Press a weak, static cosine potential of wave number $q$ onto a uniform gas of independent electrons at zero temperature, and the density ripples with the same $q$. The ratio of ripple amplitude to potential amplitude is the response $\chi$. Its inverse, in panel (b), is a stiffness: the higher the curve, the harder it is to make that ripple. Lengths in momentum space are measured against the Fermi radius $k_F$, through $\eta=q/2k_F$.

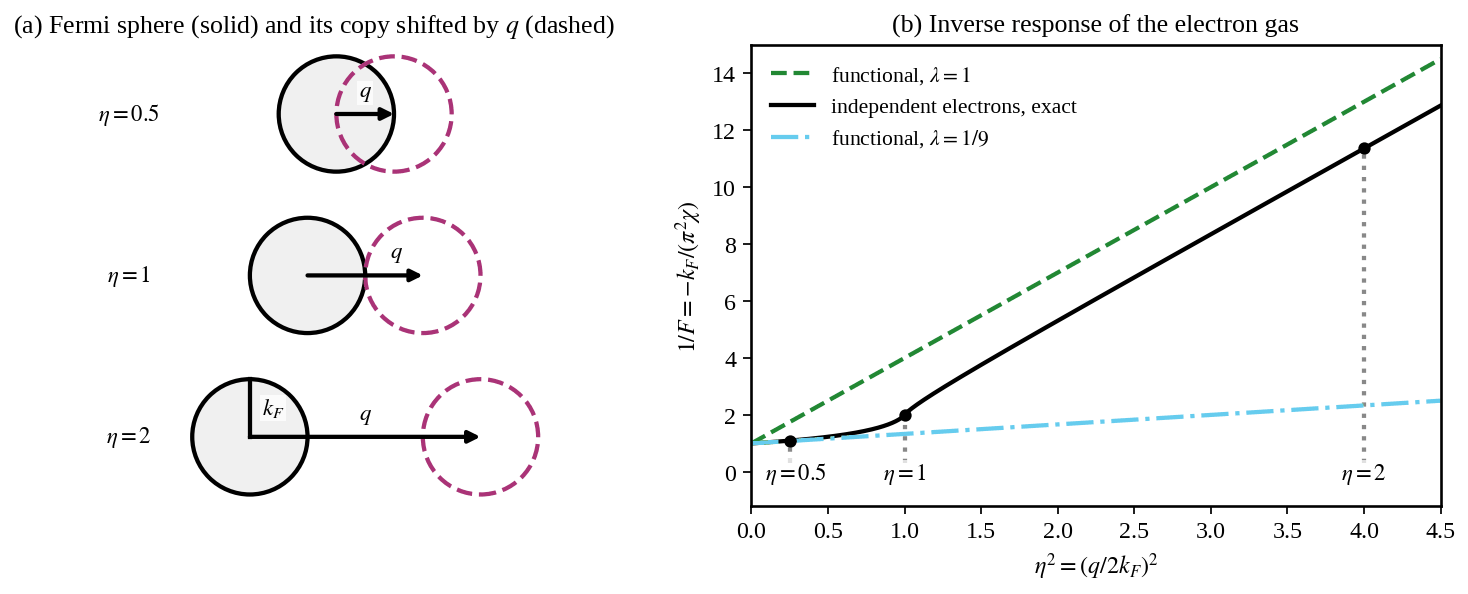

**The straight lines.** An orbital-free calculation replaces the electrons' kinetic energy by a functional of the density. Here it has a local term, which resists any compression equally, and a gradient term of weight $\lambda$. For a ripple, the squared gradient grows as $q^2$, so the scaled stiffness is

$$\frac{1}{F_\lambda}=1+3\lambda\eta^2 .$$

Plotted against $\eta^2$, this must be straight, and $\lambda$ sets only the tilt.

**The black curve.** The potential mixes each occupied plane wave with states one $q$ away, and a smaller energy gap means stronger mixing. If both partners are occupied, their contributions cancel. In panel (a), such pairs exist as long as the two spheres overlap.

While $q<2k_F$, some electrons can still jump from the filled sphere to an empty state at almost no energy cost. The last such jump spans the full diameter, where the spheres just touch. Beyond that, every jump has a finite minimum cost. Follow the black curve through the matching dot: it turns sharply upward there, and its slope at that point is in fact infinite. No straight line can copy this.

Far to the right, $q$ dwarfs the electrons' initial momenta. Each jump then costs about $q^2/2$ in atomic units, as if the electron had started at rest. This gives a stiffness growing as $3\eta^2$, which is why the black curve ends up nearly parallel to the green one.

**A quantity that isn't plotted.** Which $\lambda$ would give the correct response at one chosen wavelength? Lay a ruler from the common starting point at height 1 to the black curve at your chosen $\eta^2$. The ruler is the functional's line, so

$$\lambda=\frac{\text{black height}-1}{3\eta^2}.$$

Try $\eta^2=3$: read the black height, subtract 1 and divide by 9. You should find $\lambda\approx0.8$.

The same ruler shows the price. At $\eta=0.5$, this $\lambda$ gives a stiffness of $1+3(0.8)(0.25)=1.6$, well above the first black dot. Divide the dot's height by 1.6, and the predicted ripple comes out roughly 30% too small. For weak ripples in a uniform gas, then, the best $\lambda$ depends on the wavelength; a functional that is right at all of them needs a stiffness that isn't a straight line in $\eta^2$.